# Adatoms on a circular island: density and time to descent

I want the steady adatom density on top of a circular island, and the mean time an adatom spends there before it steps down. My premises are as follows.

- Atoms land uniformly at a rate $F$ per area and time, and stay independent of one another.
- They diffuse with coefficient $D$ and leave the top by descending at the edge. They do not evaporate or form nuclei.
- A descended atom does not return, and the step supplies no atoms to the island top.
- The radius $R$ is fixed, and the density has reached its steady value.

I write $n(r)$ for the mean number of adatoms per area at distance $r$ from the centre, and $J(r)$ for the outward current per length of circle.

## Problem 1. The current on the island

**Find $J(r)$ and the slope of the density without using any property of the edge.**

**Solution.** I draw a circle of radius $r<R$ around the centre. Atoms land inside it at the rate $F\pi r^2$. In the steady state the same number must cross the circle outward per unit time:

$$2\pi r\,J(r)=F\pi r^2 \quad\Rightarrow\quad J(r)=\frac{Fr}{2}.$$

Fick's law $J=-D\,dn/dr$ then gives

$$\frac{dn}{dr}=-\frac{Fr}{2D}.$$

The edge has not entered. A barrier at the edge therefore leaves the slope unchanged and can act on the density through an additive constant alone. The next problem supplies what I need to fix that constant.

## Problem 2. From hopping rates to a barrier length

**Adatoms hop on a square lattice of spacing $a$, at rate $k$ in each of the four directions. From the last row before a straight edge, the outward hop has the rate $k'$ instead. Express the edge condition through a length $l$.**

**Solution.** I number the rows parallel to the edge by $i$, increasing outward. A site has area $a^2$, so its mean occupation is $n_ia^2$, and a row has $1/a$ sites per length. The net current per length between neighbouring rows is

$$J=\frac{1}{a}\,k a^2\,(n_i-n_{i+1})=ka\,(n_i-n_{i+1}).$$

For a density that varies linearly from row to row, $n_i-n_{i+1}=-a\,dn/dr$. Comparison with Fick's law gives $D=ka^2$.

The last row has density $n_e$ and loses atoms over the edge at the rate

$$J=k'a\,n_e \quad\Rightarrow\quad n_e=\frac{J}{k'a}.$$

I place the continuum edge $r=R$ one spacing beyond the last row. I also take the current as constant over that spacing, which leaves out the atoms that land within it. Linear extrapolation gives

$$n(R)=n_e-\frac{J}{ka}=\frac{J}{ka}\left(\frac{k}{k'}-1\right)=\frac{J}{D}\,a\left(\frac{k}{k'}-1\right).$$

The edge condition is therefore

$$n(R)=\frac{l}{D}J(R)=-l\left.\frac{dn}{dr}\right|_{R},\qquad l=a\left(\frac{k}{k'}-1\right).$$

Let the terrace hop have the barrier $E_d$ and the descent the barrier $E_d+\Delta E$, with the same prefactor $\nu$. Then $k=\nu e^{-E_d/k_BT}$, $k/k'=e^{\Delta E/k_BT}$, and

$$l=a\left(e^{\Delta E/k_BT}-1\right).$$

For $\Delta E=0$ the length vanishes and the continuum density is zero at $R$. I take $\Delta E\ge 0$ from here on, so that $l\ge 0$.

## Problem 3. The density profile

**Apply the straight-edge condition at every point of the circular edge and find $n(r)$.**

**Solution.** Problem 1 gives $J(R)=FR/2$. The edge condition turns this into the edge density

$$n(R)=\frac{l}{D}\,\frac{FR}{2}=\frac{FRl}{2D}.$$

I integrate the slope inward from the edge:

$$n(r)=n(R)+\int_r^R\frac{Fs}{2D}\,ds=\frac{FRl}{2D}+\frac{F}{4D}\left(R^2-r^2\right).$$

Collecting terms,

$$\boxed{\,n(r)=\frac{F}{4D}\left(R^2-r^2+2Rl\right)\,}$$

The profile is a parabola standing on a pedestal. The parabola is the density needed to drive the current to the edge, and the pedestal is the density needed to push it over. Their relative weight appears in

$$\frac{n(R)}{n(0)}=\frac{2l}{R+2l}.$$

This ratio tends to 1 for $l\gg R$, where the density becomes flat, and to 0 for $l\ll R$.

## Problem 4. The mean residence time

**Find the mean time $\tau$ between landing and descent, averaged over all landing points.**

**Solution.** First I count the adatoms present on average:

$$N=\int_0^R n(r)\,2\pi r\,dr
=\frac{\pi F}{2D}\left[\frac{R^4}{2}-\frac{R^4}{4}+R^3l\right]
=\frac{\pi F}{8D}\left(R^4+4R^3l\right).$$

Now I watch the island for a long time $\Theta$. On average $F\pi R^2\Theta$ atoms land, and together they spend the time $N\Theta$ on the island. The stays cut off at the start and end of the watch add corrections that do not grow with $\Theta$. Dividing the total time by the number of atoms gives

$$\tau=\frac{N}{F\pi R^2},$$

and hence

$$\boxed{\,\tau=\frac{R^2}{8D}+\frac{Rl}{2D}\,}$$

The flux has cancelled, as it must for independent adatoms. The first term is the time without an extra barrier, and the second is the delay at the edge. Their ratio is

$$\frac{Rl/(2D)}{R^2/(8D)}=\frac{4l}{R}.$$

The two terms are equal at $R=4l$. Below this radius the edge sets the larger part of the residence time, and above it diffusion across the island does. The extra barrier lengthens the stay by the factor $1+4l/R$.

## Problem 5. Does the landing point matter?

**Find the mean residence time $\theta(r)$ of an atom that lands at distance $r$ from the centre, and recover $\tau$ from it.**

**Solution.** Let $p(\mathbf r,t|\mathbf r_0)$ be the probability density for an atom that landed at $\mathbf r_0$ to be at $\mathbf r$ after a time $t$, still on the island. The integral of $p$ over $\mathbf r$ is the probability of survival, and the time integral of that is the mean stay:

$$\theta(\mathbf r_0)=\int_0^\infty dt\int d^2r\;p(\mathbf r,t|\mathbf r_0).$$

The steady density adds up all earlier landings:

$$n(\mathbf r)=F\int_0^\infty dt\int d^2r_0\;p(\mathbf r,t|\mathbf r_0).$$

The two expressions differ in which position is integrated over, so I need the symmetry of $p$. For two smooth functions $u$ and $v$ that obey the edge condition with the same $l>0$, Green's theorem gives

$$\int\left(u\nabla^2v-v\nabla^2u\right)d^2r=\oint\left(u\,\partial_rv-v\,\partial_ru\right)ds=\oint\left(-\frac{uv}{l}+\frac{vu}{l}\right)ds=0.$$

For $l=0$ both functions vanish at the edge, and the boundary term is again zero. The diffusion operator is thus symmetric, and so is the propagator it generates: $p(\mathbf r,t|\mathbf r_0)=p(\mathbf r_0,t|\mathbf r)$. It follows that

$$\theta(r)=\frac{n(r)}{F}=\frac{R^2-r^2+2Rl}{4D}.$$

Averaging over uniform landing points returns the result of Problem 4:

$$\frac{1}{\pi R^2}\int_0^R\theta(r)\,2\pi r\,dr=\frac{N}{F\pi R^2}=\tau.$$

The density profile is therefore also a map of waiting times. An atom landing at the centre stays longer than one landing at the edge by $R^2/(4D)$, whatever the value of $l$.

## Problem 6. How often does an adatom get company?

**Landings are independent random events. Bound the probability that another atom lands during the stay of a given adatom.**

**Solution.** During a stay of length $t$, the number of further landings is Poisson distributed with mean $F\pi R^2t$. The probability of at least one is

$$1-e^{-F\pi R^2t}\le F\pi R^2t.$$

I average over the stays of independent adatoms and obtain

$$P\le F\pi R^2\tau=N=\frac{\pi FR^3(R+4l)}{8D}.$$

The mean adatom number is thus itself the bound. If $N\ll1$, most adatoms descend before another one lands, which supports the premise of independence.

## Problem 7. A model Fe island on Fe(001) at 290 K

**Evaluate density and residence time for a model island of radius 5 nm, with 0.01 layers landing per second.**

**Solution.** The (001) face of a body-centred cubic crystal is a square lattice with one atom per area $a^2$, which fits Problem 2. I use these assumed model parameters:

- lattice spacing and hop length $a=$ 0.29 nm,
- prefactor per direction $\nu=$ 10¹² s⁻¹,
- terrace barrier $E_d=$ 0.45 eV,
- extra descent barrier $\Delta E=$ 0.05 eV.

The numbers below are those of this model, not measured properties of iron.

**Rates and lengths.** The hopping rate per direction is $k=$ 1.51 × 10⁴ s⁻¹, so $D=ka^2=$ 1270 nm² s⁻¹. The barrier length is $l=$ 1.85 nm. One layer holds $1/a^2$ atoms per area, which makes the flux $F=$ 0.119 nm⁻² s⁻¹.

**Density.** The profile falls from $n(0)=$ 0.00102 nm⁻² at the centre to $n(R)=$ 4.33 × 10⁻⁴ nm⁻² at the edge. The ratio of edge to centre density is 0.426.

**Residence time.** The two contributions are

$$\frac{R^2}{8D}\ \text{and}\ \frac{Rl}{2D},$$

with the values 2.46 ms and 3.65 ms. Their sum is $\tau=$ 6.10 ms. The extra barrier lengthens the stay by the factor 2.48. By landing point, the mean stay is 8.56 ms from the centre and 3.65 ms from the edge.

**Change of radius.** The terms are equal at $4l=$ 7.42 nm. I keep all other parameters and compare one smaller and one larger island:

| $R$ (nm) | $R^2/(8D)$ (ms) | $Rl/(2D)$ (ms) | $\tau$ (ms) | $N$ |
|---|---|---|---|---|
| 3 | 0.885 | 2.19 | 3.07 | 0.0103 |
| 5 | 2.46 | 3.65 | 6.10 | 0.0570 |
| 8 | 6.29 | 5.83 | 12.1 | 0.290 |

In the first two rows the edge term is the larger one, and in the third the diffusion term has overtaken it. By Problem 6, the last column bounds the probability that another atom lands during a stay. For the island of radius 5 nm this probability is at most 0.0570, so most of its adatoms descend before the next atom lands.

At what radius does diffusion across the island overtake the edge as the larger part of the residence time? The plot shows $\tau$ and its two terms against $R$, with the temperature fixed at 290 K, the terrace barrier at 0.45 eV and the extra descent barrier at 0.05 eV. The linear edge term lies above the quadratic diffusion term up to their crossing at $R=4l=$ 7.42 nm, and below it from there on.

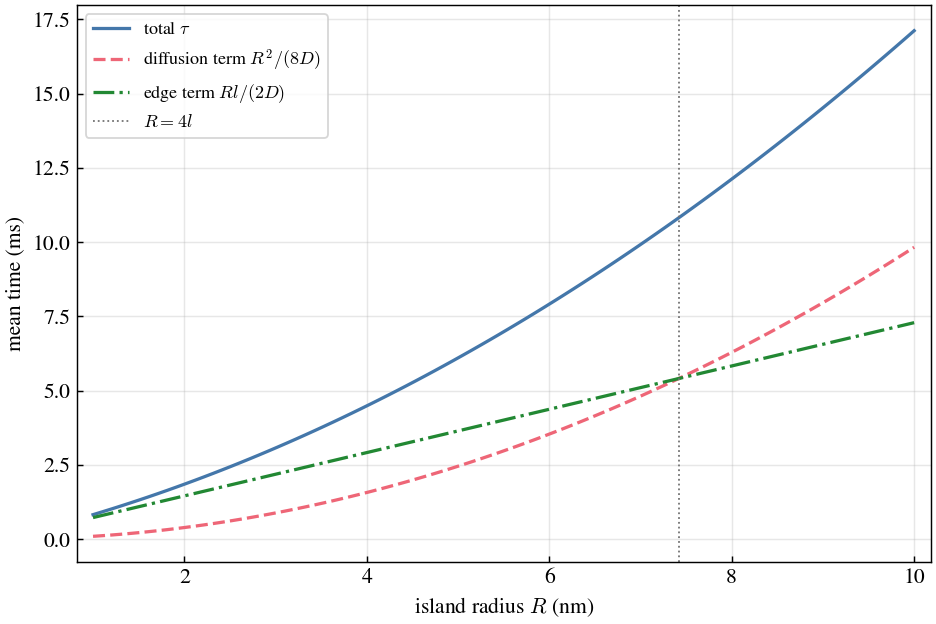

